\section*{Constant-field solution for gradual reset under a voltage ramp}

\subsection*{1. Statement}

A conducting filament of oxygen vacancies ends at a tip. Between the tip and the electrode lies a vacancy-poor gap of width $g$. The voltage $V$ across the cell is counted positive when the electric force on a positively charged vacancy at the tip points into the filament, so that positive $V$ opens the gap. Under the linear ramp $V=rt$ with $r>0$, let the gap obey
\begin{equation}
\frac{dg}{dt}=w\,\exp\!\left(\frac{bV}{g}\right),\qquad w>0,\quad b>0,
\label{eq:law}
\end{equation}
with $w$ and $b$ constant. The constant $w$ is a speed and $b$ is a length per voltage. Define the pure numbers
\begin{equation}
\Lambda=\frac{br}{w},\qquad u_*=W_0(\Lambda),
\label{eq:defs}
\end{equation}
where $W_0$ is the principal branch of the Lambert function: for $\Lambda>0$, $W_0(\Lambda)$ is the positive root $y$ of $y\exp y=\Lambda$. Then the following hold.

\textbf{(a) Similarity solution.} The function
\begin{equation}
g_s=\frac{V}{F},\qquad F=\frac{u_*}{b}=\frac{1}{b}\,W_0\!\left(\frac{br}{w}\right)
\label{eq:result}
\end{equation}
satisfies \eqref{eq:law} for all $t>0$. The gap grows in proportion to the voltage, and the field in it keeps the value $F$. This is the one solution that is positive for all $V>0$ and tends to zero as $V\to0$.

\textbf{(b) Attraction.} Every solution that starts from a gap $g_0>0$ at $V=0$ has a field $V/g$ that rises monotonically towards $F$. Close to $F$, to first order, the relative deviation of the field decays as $V^{-(1+u_*)}$.

\textbf{(c) Rate dependence.} At fixed $b$ and $w$,
\begin{equation}
\frac{d\ln F}{d\ln r}=\frac{1}{1+u_*},
\label{eq:sens}
\end{equation}
and two ramp rates $r_2>r_1$ give fields that satisfy
\begin{equation}
0<F_2-F_1<\frac{1}{b}\ln\frac{r_2}{r_1}.
\label{eq:bound}
\end{equation}
The field therefore rises at most logarithmically with the ramp rate.

\subsection*{2. Premises behind the growth law}

The constants $b$ and $w$ follow from a hopping model with these premises.

\begin{enumerate}
\item The whole voltage $V$ drops across the gap, and the field there is uniform and equal to $V/g$.
\item The tip recedes by thermally activated hops of vacancies with charge $q=zq_{\mathrm e}$, where $q_{\mathrm e}$ is the elementary charge. Each hop has length $a$ along the field and moves the tip by $a$.
\item The barrier at zero field is $E$, the attempt frequency is $\nu$, and the saddle point lies halfway between the two sites.
\item The local temperature $T$ is fixed, and hops against the force are left out.
\end{enumerate}

Between the initial site and the saddle point, a vacancy moves a distance $a/2$ along the force $qV/g$. The force does the work $qaV/(2g)$, which lowers the barrier by this amount. The hop rate is
\begin{equation}
\Gamma=\nu\exp\!\left[-\frac{E-qaV/(2g)}{k_{\mathrm B}T}\right].
\label{eq:hop}
\end{equation}
With $dg/dt=a\Gamma$, the factor that contains no voltage separates from the factor that does, and \eqref{eq:law} results with
\begin{equation}
w=a\nu\exp\!\left(-\frac{E}{k_{\mathrm B}T}\right),\qquad
b=\frac{qa}{2k_{\mathrm B}T}.
\label{eq:wb}
\end{equation}
Since $T$ is fixed, both are constant during the ramp, as Section 1 requires.

\subsection*{3. Proof that the similarity solution satisfies the law}

Try $g=V/F$ with a constant $F>0$. Since $V=rt$, the left side of \eqref{eq:law} is $r/F$. On the right side, $V/g=F$, so the exponential is constant too. The differential equation becomes the algebraic condition
\begin{equation}
\frac{r}{F}=w\exp(bF).
\label{eq:cond}
\end{equation}
Multiplication by $bF/w$ gives
\begin{equation}
bF\exp(bF)=\frac{br}{w}=\Lambda .
\label{eq:lambert}
\end{equation}
The function $y\exp y$ has the derivative $(1+y)\exp y>0$ for $y\ge0$, and it rises from zero without bound. Hence \eqref{eq:lambert} has exactly one positive root, $bF=W_0(\Lambda)=u_*$. This proves that \eqref{eq:result} is a solution.

Condition \eqref{eq:cond} also has a direct reading in the hopping model. Division by $a$ gives $\Gamma=r/(aF)$. The field settles where the barrier is low enough for the hop rate to supply just the gap growth that keeps $V/g$ constant. Solving \eqref{eq:hop} for the barrier reduction at that rate yields
\begin{equation}
\frac{qaF}{2}=E-k_{\mathrm B}T\,\ln\frac{a\nu F}{r}.
\label{eq:barrier}
\end{equation}

\subsection*{4. Reduction of the general problem}

To treat other initial conditions, use the voltage as independent variable and introduce the reduced field
\begin{equation}
u=\frac{bV}{g}.
\end{equation}
Because $dV=r\,dt$, the growth law reads $dg/dV=(w/r)\exp u$. Multiplication by $V/g=u/b$ gives
\begin{equation}
\frac{d\ln g}{d\ln V}=\frac{u}{b}\,\frac{w}{r}\exp u=\frac{u\exp u}{\Lambda}.
\label{eq:dlng}
\end{equation}
From $\ln u=\ln b+\ln V-\ln g$ it follows that
\begin{equation}
\frac{d\ln u}{d\ln V}=1-\frac{u\exp u}{\Lambda}.
\label{eq:flow}
\end{equation}
The right side depends on $u$ alone. It vanishes at $u=u_*$, is positive for $0<u<u_*$ and is negative for $u>u_*$. It is a smooth function of $u$, so solutions of \eqref{eq:flow} are locally unique and none of them can cross the constant solution $u=u_*$.

Dividing \eqref{eq:dlng} by $du/d\ln V=u(1-u\exp u/\Lambda)$ eliminates the voltage:
\begin{equation}
\frac{d\ln g}{du}=\frac{\exp u}{\Lambda-u\exp u}.
\label{eq:dlngdu}
\end{equation}

\subsection*{5. Start from a finite gap}

Let $g=g_0>0$ at $V=0$. Near this point the right side of \eqref{eq:law} is smooth, so one solution exists locally. The gap never shrinks, so at a given voltage its growth rate cannot exceed $w\exp(bV/g_0)$. The gap thus stays finite at every finite voltage, and the solution continues to all $V>0$.

At the start $u=0$, which lies below $u_*$. The solution therefore remains in $0<u<u_*$ for all $V>0$, and $u$ increases. Integrating \eqref{eq:dlngdu} from the start gives
\begin{equation}
g=g_0\exp J(u),\qquad
J(u)=\int_0^u\frac{\exp s}{\Lambda-s\exp s}\,ds,
\label{eq:param1}
\end{equation}
and the definition of $u$ supplies the voltage:
\begin{equation}
V=\frac{g_0}{b}\,u\exp J(u),\qquad 0\le u<u_* .
\label{eq:param2}
\end{equation}
These two equations give the whole trajectory with $u$ as parameter.

The increasing function $u(V)$ is bounded by $u_*$ and so has a limit. Suppose that the limit were $u_1<u_*$. Then \eqref{eq:flow} would keep $d\ln u/d\ln V$ at or above the positive constant $1-u_1\exp(u_1)/\Lambda$. As $\ln V$ grows without bound, $\ln u$ would do the same, which contradicts the bound. The limit is $u_*$, and $V/g=u/b$ rises to $F$.

For the law of approach, write $u=u_*(1+\epsilon)$. The derivative of the right side of \eqref{eq:flow} with respect to $\ln u$ is $-u(1+u)\exp u/\Lambda$. At $u_*$ it equals $-(1+u_*)$, because $u_*\exp u_*=\Lambda$. To first order in $\epsilon$,
\begin{equation}
\frac{d\epsilon}{d\ln V}=-(1+u_*)\,\epsilon,
\qquad \epsilon\propto V^{-(1+u_*)}.
\label{eq:decay}
\end{equation}
This proves (b). Since $g/g_s=u_*/u$, the relative deviation of the gap is $-\epsilon$ to the same order. Multiplication by $g_s\propto V$ shows that the absolute difference $g-g_s$ decays as $V^{-u_*}$.

\subsection*{6. Uniqueness of the start from zero gap}

At $V=0$ and $g=0$ the ratio $V/g$ is undefined, so the usual uniqueness theorem does not cover this point. The reduced equation settles the question. Take a solution that is positive for all $V>0$, and let $u_1$ be its reduced field at some voltage $V_1>0$. There are three cases.

\textbf{Case $u_1<u_*$.} Followed towards lower voltage, $u$ decreases. Over this whole path $d\ln u/d\ln V$ is at least $1-u_1\exp(u_1)/\Lambda>0$, so $u\to0$ as $V\to0$. The integral of \eqref{eq:dlngdu} from $0$ to $u_1$ is finite. Hence $\ln g$ has a finite limit, and the gap at $V=0$ is positive.

\textbf{Case $u_1>u_*$.} Followed towards lower voltage, $u$ increases. By \eqref{eq:flow}, the change of $\ln V$ needed for $u$ to grow without bound is
\begin{equation}
\ln\frac{V_1}{V_0}=\int_{u_1}^{\infty}\frac{du}{u\left(u\exp u/\Lambda-1\right)} .
\label{eq:blow}
\end{equation}
Put $\kappa=1-\Lambda/(u_1\exp u_1)$, which is positive. For $u\ge u_1$ the bracket is at least $\kappa u\exp u/\Lambda$, so the integral is at most $(\Lambda/\kappa)\int_{u_1}^\infty u^{-2}\exp(-u)\,du$, which is finite. The voltage $V_0$ is therefore positive, and $g=bV/u$ reaches zero there. Such a solution describes a gap that first opens at $V_0>0$, and it does not extend to all $V>0$ with a positive gap.

\textbf{Case $u_1=u_*$.} Local uniqueness gives $u=u_*$ at every voltage, which is the similarity solution.

The first case violates the condition $g\to0$ as $V\to0$, and the second violates positivity at all $V>0$. The third remains, and (a) is proved.

\subsection*{7. Dependence on the ramp rate}

The logarithm of \eqref{eq:lambert} is
\begin{equation}
u_*+\ln u_*=\ln\Lambda .
\label{eq:log}
\end{equation}
At fixed $b$ and $w$, $d\ln\Lambda=d\ln r$. Differentiation gives $(1+u_*)\,d\ln u_*=d\ln r$, and $F$ is proportional to $u_*$, so \eqref{eq:sens} follows. Subtracting \eqref{eq:log} at two ramp rates gives
\begin{equation}
b(F_2-F_1)+\ln\frac{F_2}{F_1}=\ln\frac{r_2}{r_1}.
\label{eq:two}
\end{equation}
For $r_2>r_1$, \eqref{eq:sens} shows that $F_2>F_1$. Both terms on the left are then positive, and dropping the second proves \eqref{eq:bound}. This completes (c).

The same field ratio fixes the gaps reached on the two similarity solutions at equal voltage, because $g_{s,2}/g_{s,1}=F_1/F_2$. The faster ramp leaves the smaller gap.

\subsection*{8. Effect of reverse hops}

Premise 4 leaves out hops against the force. Let them now occur with the same attempt frequency, a barrier raised by $qaV/(2g)$, and a tip displacement of $-a$. The growth law becomes
\begin{equation}
\frac{dg}{dt}=w\left[\exp\!\left(\frac{bV}{g}\right)-\exp\!\left(-\frac{bV}{g}\right)\right].
\end{equation}
The right side still depends on $V/g$ alone, so $g=V/F$ again turns the equation into an algebraic one. With $v=bF$ it reads
\begin{equation}
v\exp v\left[1-\exp(-2v)\right]=2v\sinh v=\Lambda .
\label{eq:rev}
\end{equation}
The function $2v\sinh v$ rises from zero without bound, so there is one positive root. The square bracket is below 1, hence $v\exp v>\Lambda$ and $v>u_*$. Taking the logarithm of \eqref{eq:rev} and subtracting \eqref{eq:log},
\begin{equation}
v-u_*+\ln\frac{v}{u_*}=-\ln\left[1-\exp(-2v)\right]<-\ln\left[1-\exp(-2u_*)\right].
\end{equation}
The logarithm on the left is positive, so
\begin{equation}
0<v-u_*<-\ln\left[1-\exp(-2u_*)\right].
\label{eq:revbound}
\end{equation}
This bounds the shift of the constant field caused by reverse hops.

\subsection*{9. Numerical illustration: a model TiO$_2$ cell}

The model cell has a fixed local temperature of 500 K and is ramped at 1 V/s up to 1.5 V. The field points along the $c$ axis of rutile TiO$_2$, and the model sets the hop length $a$ equal to the lattice constant $c$ = 2.95889 \AA{} (compiled value at 295 K, listed by Burdett 1987), which it also uses at the cell temperature. The other parameters are assumed: charge number $z$ = 2, attempt frequency $\nu$ = 10¹³ s$^{-1}$, barrier $E$ = 1.5 eV and, for the start from a finite gap, $g_0$ = 0.5 nm. The results below belong to this model.

\textbf{Constants of the law.} Equation \eqref{eq:wb} gives $b$ = 6.87 nm/V and $w$ = 0.00225 nm/s. The driving parameter is $\Lambda$ = 3050.

\textbf{Constant field.} The Lambert function gives $u_*$ = 6.20, and therefore $F$ = 0.903 V/nm. The gap grows by 1.11 nm per volt and reaches 1.66 nm at the end of the ramp. The required hop rate $r/(aF)$ is 3.74 s$^{-1}$. The barrier reduction $qaF/2$ is 0.267 eV, which is smaller than $E$, so a positive barrier remains.

\textbf{Start from a finite gap.} Equations \eqref{eq:param1} and \eqref{eq:param2} with $u$ = 0.99 $u_*$ show that the field reaches the fraction 0.99 of $F$ at 0.669 V, where the gap is 0.748 nm. This voltage lies below the end of the ramp. Since $u$ keeps rising and stays below $u_*$, the final gap lies between 1.661 nm and 1.678 nm. The decay exponent $1+u_*$ in \eqref{eq:decay} is 7.20.

\textbf{Ramp rate.} The same cell on its similarity solution gives the following values at three ramp rates.

\begin{center}
\begin{tabular}{ccc}
\hline
$r$ (V/s) & $F$ (V/nm) & $g_s$ at 1.5 V (nm)\\
\hline
0.1 & 0.622 & 2.41\\
1 & 0.903 & 1.66\\
10 & 1.20 & 1.25\\
\hline
\end{tabular}
\end{center}

From the slowest to the fastest ramp, the rate rises by a factor of 100 and the field by a factor of 1.93. At the middle rate the logarithmic sensitivity $1/(1+u_*)$ is 0.139. By \eqref{eq:bound}, each tenfold increase of the rate adds less than 0.335 V/nm to the field.

The constant field climbs steadily over decades of ramp rate, but falls further and further below the logarithmic upper bound. The plot shows $F$ from \eqref{eq:result} against $r$, together with the bound from \eqref{eq:bound} drawn from the field at $r_1$ = 0.1 V/s. The temperature is held at 500 K and the barrier $E$ at 1.5 eV, with the other parameters of the model cell also unchanged.

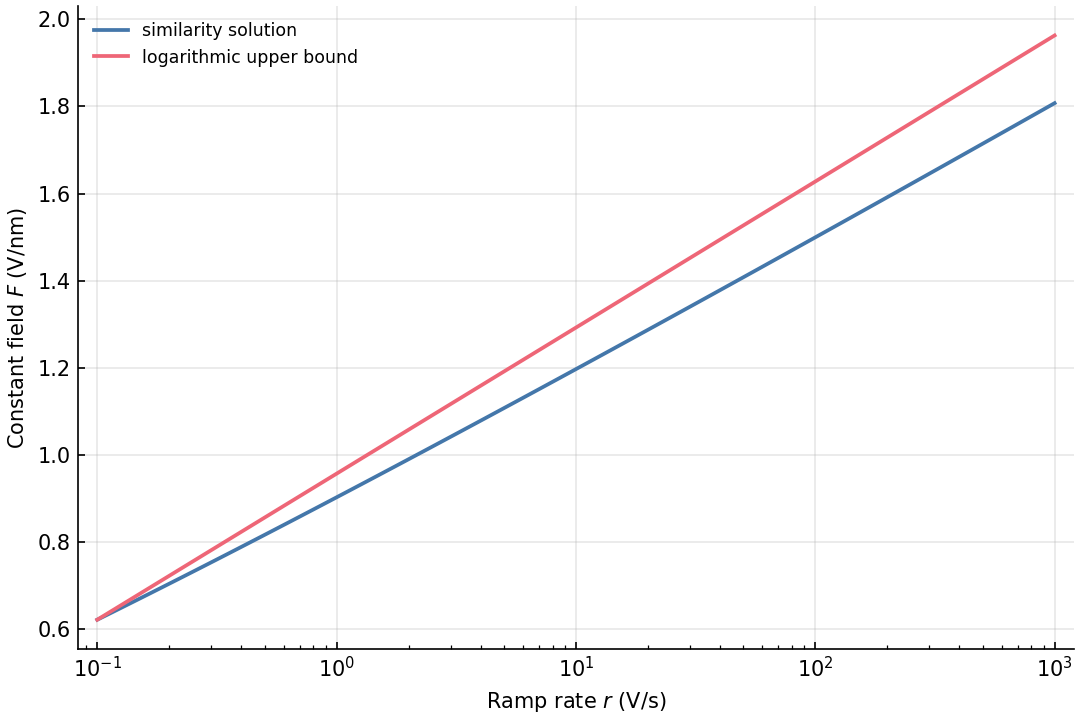

\textbf{Reverse hops.} At the middle rate, \eqref{eq:revbound} limits the increase of $bF$ due to reverse hops to less than 4.1 × 10⁻⁶. Division by $u_*$ limits the relative increase of the constant field to less than 6.6 × 10⁻⁷.